# Interstitial supersaturation produced by phosphorus in-diffusion

**Premises and conventions.** A silicon wafer occupies $0\le x\le W$. Phosphorus enters through the front face $x=0$ alone, with flux $J$ (atoms per area and time). It migrates as an interstitial species $\mathrm{P_i}$ and takes lattice sites at depth $a$, with $0<a<W$, by the kick-out reaction

$$\mathrm{P_i}\rightarrow \mathrm{P_s}+\mathrm{I},$$

where $\mathrm{P_s}$ is substitutional phosphorus and $\mathrm{I}$ a silicon self-interstitial. The number $f$ is the net number of free self-interstitials created at depth $a$ per phosphorus atom that enters, with $0<f\le 1$.

The self-interstitials have concentration $C_I(x,t)$, uniform diffusivity $D_I$ and uniform equilibrium concentration $C_I^*$. They are neither created nor lost elsewhere in the bulk. Both faces are perfect sinks, which means $C_I=C_I^*$ at $x=0$ and $x=W$. The depth $a$ is fixed in time. The supersaturation is the ratio $S=C_I/C_I^*$, so equilibrium is $S=1$. Two abbreviations are used:

$$u=C_I-C_I^*,\qquad q=fJ .$$

Fluxes count as positive towards larger $x$.

## Problem 1. The steady profile

Take $J$ constant and the interstitials in a steady state.

(a) State the equations for $u$ on each side of the release plane and the conditions at $x=0$, $a$ and $W$.
(b) Find $u(x)$.

### Solution

(a) The interstitial flux is $j=-D_I\,du/dx$. Away from the release plane nothing is created or lost, so $dj/dx=0$ and

$$\frac{d^2u}{dx^2}=0\qquad (x\neq a).$$

The perfect sinks give $u(0)=u(W)=0$. The concentration is continuous at $x=a$. A thin slab around the release plane gains $q$ interstitials per area and time, and in the steady state the same number leaves it:

$$j(a^+)-j(a^-)=q .$$

(b) A function with zero second derivative is linear. Let $u_a=u(a)$. The face conditions and continuity then give

$$u=u_a\frac{x}{a}\quad(x\le a),\qquad u=u_a\frac{W-x}{W-a}\quad(x\ge a).$$

The fluxes on the two sides are $j(a^-)=-D_Iu_a/a$ and $j(a^+)=D_Iu_a/(W-a)$. The balance at the plane becomes

$$D_Iu_a\left(\frac1a+\frac1{W-a}\right)=D_Iu_a\,\frac{W}{a(W-a)}=q,$$

and hence

$$u_a=\frac{q\,a(W-a)}{W D_I}.$$

Inserted in the two linear pieces, this gives

$$u(x)=\frac{q}{D_I}\,\frac{x(W-a)}{W}\quad(x\le a),\qquad u(x)=\frac{q}{D_I}\,\frac{a(W-x)}{W}\quad(x\ge a).$$

## Problem 2. Peak supersaturation and the share of each face

(a) Find the largest steady value of $S$.
(b) Find the fraction of the released interstitials that each face absorbs.
(c) For fixed $q$, $D_I$ and $W$, which release depth gives the highest peak?

### Solution

(a) The profile rises linearly up to $x=a$ and falls linearly beyond it, so its maximum is $u_a$. Division by $C_I^*$ gives

$$\boxed{S=1+\frac{fJ\,a(W-a)}{W D_I C_I^*}}$$

The numerator $fJ\,a(W-a)$ has the dimension of a reciprocal time, and so has $WD_IC_I^*$. The added term is therefore a pure number.

(b) The front face receives $D_Iu_a/a$ and the back face $D_Iu_a/(W-a)$. With $u_a$ from Problem 1,

$$\frac{\text{front}}{q}=\frac{W-a}{W}=1-\frac aW,\qquad \frac{\text{back}}{q}=\frac aW .$$

The two fractions add to 1. The nearer face takes the larger share, because the same drop $u_a$ lies across a shorter path.

(c) The product $a(W-a)$ has derivative $W-2a$ and second derivative $-2$. Its maximum lies at $a=W/2$, where the peak excess is $u_a=qW/(4D_I)$.

## Problem 3. The part played by the front face

(a) Find the form of $S$ for $a\ll W$, and the exact ratio of this form's excess to that of Problem 2.
(b) Replace the front sink by a face that interstitials cannot cross, and keep the back sink. By what factor does the excess at the release plane change?
(c) Restore the front sink and make the back face impassable instead. Find the excess at the release plane.

### Solution

(a) The factor $(W-a)/W=1-a/W$ tends to 1 as $a/W\to0$. The limiting form is

$$S_{\rm f}=1+\frac{fJ\,a}{D_IC_I^*},\qquad \frac{S_{\rm f}-1}{S-1}=\frac{W}{W-a}.$$

The wafer thickness has dropped out. The limiting form lies above $S$ for every finite $W$, and its excess is too high by the fraction $a/(W-a)$.

(b) With the front face impassable, the steady flux for $x<a$ is zero and $u$ is constant there. The whole release $q$ flows to the back face over the distance $W-a$, so

$$u_a^{\rm (front\ blocked)}=\frac{q(W-a)}{D_I},\qquad \frac{u_a^{\rm (front\ blocked)}}{u_a}=\frac Wa .$$

For a shallow release plane the front sink thus lowers the excess by the large factor $W/a$.

(c) Now the flux for $x>a$ is zero, and the whole release flows to the front face over the distance $a$:

$$u_a^{\rm (back\ blocked)}=\frac{q\,a}{D_I}.$$

This is the excess in $S_{\rm f}$. The limiting form of part (a) therefore holds for any $a<W$ when the back face absorbs nothing.

## Problem 4. Release spread over a range of depths

The release is now spread over $0\le y\le b$ with $b<W$. The density $g(y)$ satisfies $\int_0^b g\,dy=1$, and $\bar y=\int_0^b y\,g\,dy$ is the mean release depth.

(a) Find $u(x)$ for $x\ge b$.
(b) For uniform release over $0\le y\le 2a$, with $2a<W$, find the peak excess and compare it with that of a release plane at depth $a$.

### Solution

(a) The steady equations are linear, so the contributions of all depths add. A point $x\ge b$ lies behind every release depth $y$. The second branch of the profile in Problem 1, with $a$ replaced by $y$, gives

$$u(x)=\frac{q}{D_I}\frac{W-x}{W}\int_0^b y\,g(y)\,dy=\frac{q\,\bar y\,(W-x)}{W D_I}.$$

Behind the release zone the profile depends on the mean depth $\bar y$ and on no other feature of $g$.

(b) Here $g=1/(2a)$ and $\bar y=a$. For $x\le 2a$, depths $y<x$ contribute through the second branch and depths $y>x$ through the first:

$$u(x)=\frac{q}{2aWD_I}\left[(W-x)\int_0^x y\,dy+x\int_x^{2a}(W-y)\,dy\right].$$

The bracket equals $2aWx-2a^2x-Wx^2/2$, so

$$u(x)=\frac{q}{D_I}\left[x\left(1-\frac aW\right)-\frac{x^2}{4a}\right].$$

The derivative vanishes at $x_{\rm m}=2a(1-a/W)$, which lies inside the release zone. The second derivative is negative, so this is the maximum within the zone. Behind the zone $u$ falls linearly. The peak excess is

$$u(x_{\rm m})=\frac{q\,a}{D_I}\left(1-\frac aW\right)^2=u_a\left(1-\frac aW\right).$$

Spreading the release uniformly about the same mean depth lowers the peak excess by the factor $1-a/W$, which tends to 1 for $a\ll W$.

## Problem 5. The approach to the steady state

The release returns to the plane $x=a$. The flux $J$ is switched on at $t=0$ and then stays constant, with $u=0$ at $t=0$.

(a) Find $u(a,t)$ as a series.
(b) Show that the fraction of $u_a$ still missing at time $t$ is at most $e^{-t/\tau}$, and find $\tau$.

### Solution

(a) The balance is

$$\frac{\partial u}{\partial t}=D_I\frac{\partial^2u}{\partial x^2}+q\,\delta(x-a).$$

The functions $\sin k_nx$ with $k_n=n\pi/W$ and $n=1,2,\dots$ vanish at both faces. Write $u=\sum_n b_n(t)\sin k_nx$, multiply the balance by $(2/W)\sin k_nx$ and integrate over the wafer:

$$\frac{db_n}{dt}=-D_Ik_n^2\,b_n+\frac{2q}{W}\sin k_na .$$

With $b_n(0)=0$ the solution is

$$b_n=\frac{2q\sin k_na}{WD_Ik_n^2}\left(1-e^{-D_Ik_n^2t}\right).$$

At the release plane this gives

$$u(a,t)=\frac{2qW}{\pi^2D_I}\sum_{n=1}^{\infty}\frac{\sin^2(n\pi a/W)}{n^2}\left(1-e^{-n^2t/\tau}\right),\qquad \tau=\frac{W^2}{\pi^2D_I}.$$

(b) For $t\to\infty$ the coefficients $b_n$ become the sine coefficients of the steady profile, and the series sums to $u_a$. The missing part is

$$u_a-u(a,t)=\frac{2qW}{\pi^2D_I}\sum_{n=1}^\infty\frac{\sin^2(n\pi a/W)}{n^2}\,e^{-n^2t/\tau}.$$

No term is negative, and $e^{-n^2t/\tau}\le e^{-t/\tau}$ for every $n\ge1$. Therefore

$$0\le u_a-u(a,t)\le u_a\,e^{-t/\tau}.$$

The missing fraction is at most a chosen $\eta$ for all $t\ge\tau\ln(1/\eta)$.

## Problem 6. A flux that varies in time

Let $J(t)$ vary, starting at $t=0$ from $u=0$ and ending after a finite time. The total dose is $Q=\int_0^\infty J\,dt$, while $f$ and $a$ stay fixed. Find the time integral of $S-1$ at the release plane.

### Solution

Let $U(x)=\int_0^\infty u\,dt$. Once the flux has ended, each sine coefficient decays exponentially, so $u\to0$. Integration of the balance of Problem 5 over all times makes its left side $u(x,\infty)-u(x,0)=0$, and

$$0=D_I\frac{d^2U}{dx^2}+fQ\,\delta(x-a),\qquad U(0)=U(W)=0 .$$

This is the steady problem with $q$ replaced by $fQ$. Problem 1 gives at once

$$\int_0^\infty (S-1)\,dt=\frac{fQ\,a(W-a)}{WD_IC_I^*}.$$

The integral depends on the dose and not on the course of the flux.

## Problem 7. Predeposition from a PH₃ source

A wafer of thickness 500 µm is predeposited from a PH₃ source at 1000 °C. The front face takes up a phosphorus dose of 5 × 10¹⁵ $\mathrm{cm^{-2}}$ at a constant rate during 1800 s, and the back face is masked against phosphorus but remains a perfect interstitial sink. The release depth is 1 µm. The model uses these assumed parameters: $f=$ 0.5, $D_I=$ 5 × 10⁻⁶ $\mathrm{cm^2\,s^{-1}}$ and $C_I^*=$ 8 × 10¹¹ $\mathrm{cm^{-3}}$.

(a) Find the steady peak supersaturation and compare it with the front-face limit.
(b) After what time is the missing fraction of the excess certain to be at most 0.01?
(c) What would $S$ at the release plane be in the steady state with an impassable front face? What is the peak for uniform release between the surface and twice the release depth?
(d) A dilute metal exchanges between interstitial and substitutional sites by $\mathrm{M_i}\rightleftharpoons\mathrm{M_s}+\mathrm{I}$, in local equilibrium. How does the supersaturation change the ratio of the two metal concentrations at the release plane?

### Solution

(a) The flux is the dose divided by the time:

$J=Q/t=$ 2.78 × 10¹² $\mathrm{cm^{-2}\,s^{-1}}$.

The product of the interstitial parameters is $D_IC_I^*=$ 4.00 × 10⁶ $\mathrm{cm^{-1}\,s^{-1}}$. The results of Problems 2 and 3 give

| Quantity | Value |
|---|---|
| Front-face limit $S_{\rm f}=1+fJa/(D_IC_I^*)$ | 35.72 |
| Factor $(W-a)/W$ | 0.9980 |
| Peak supersaturation $S$ | 35.65 |

The front face absorbs the fraction 0.9980 of the released interstitials. The limit's excess $S_{\rm f}-1$ exceeds the full excess $S-1$ by 0.200 %.

(b) The time constant of Problem 5 is $\tau=W^2/(\pi^2D_I)=$ 50.7 s. The required time is $\tau\ln(1/\eta)=$ 233 s, which is shorter than the predeposition. The steady value of part (a) is therefore reached within the stated fraction before the phosphorus supply ends.

(c) With an impassable front face, Problem 3(b) gives a steady value of

$S=1+fJ(W-a)/(D_IC_I^*)=$ 1.73 × 10⁴.

Its excess is $W/a=$ 500 times that of part (a). The sink at the front face is what holds the supersaturation down.

How does each face limit the steady excess as the release plane moves deeper? The plot shows $S-1$ at the release plane against $a$ for both faces absorbing, for the front-face limit and for an impassable front face, with $W=$ 500 µm, $J=$ 2.78 × 10¹² $\mathrm{cm^{-2}\,s^{-1}}$, $f=$ 0.5 and $D_IC_I^*=$ 4.00 × 10⁶ $\mathrm{cm^{-1}\,s^{-1}}$ held fixed. For shallow release the full result follows the front-face limit, far below the curve for an impassable front face, whereas close to the back face it leaves the limit and approaches that curve.

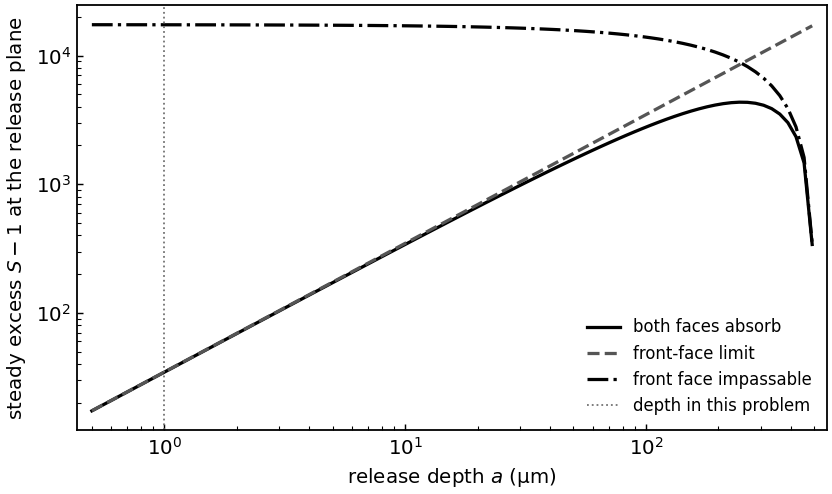

For uniform release down to $2a$, Problem 4(b) gives a peak of 35.58. It differs from the peak for a release plane by the factor $1-a/W$ in the excess.

(d) In a dilute ideal solution each species has the chemical potential $\mu=\mu^0+k_BT\ln C$, with the absolute temperature $T=$ (1000 + 273.15) K. For the self-interstitials at the release plane,

$\mu_I-\mu_I^*=k_BT\ln S=$ 0.392 eV.

Local equilibrium of the exchange requires $\mu_{\rm M_i}=\mu_{\rm M_s}+\mu_I$. Subtract the same condition at $C_I=C_I^*$ and divide by $k_BT$:

$$\frac{C_{\rm M_i}}{C_{\rm M_s}}=S\left(\frac{C_{\rm M_i}}{C_{\rm M_s}}\right)^{*}.$$

The phosphorus in-diffusion raises the ratio of interstitial to substitutional metal at the release plane by the factor $S=$ 35.7. In this model it thus shifts the metal towards its interstitial form, from which it can migrate to a gettering layer.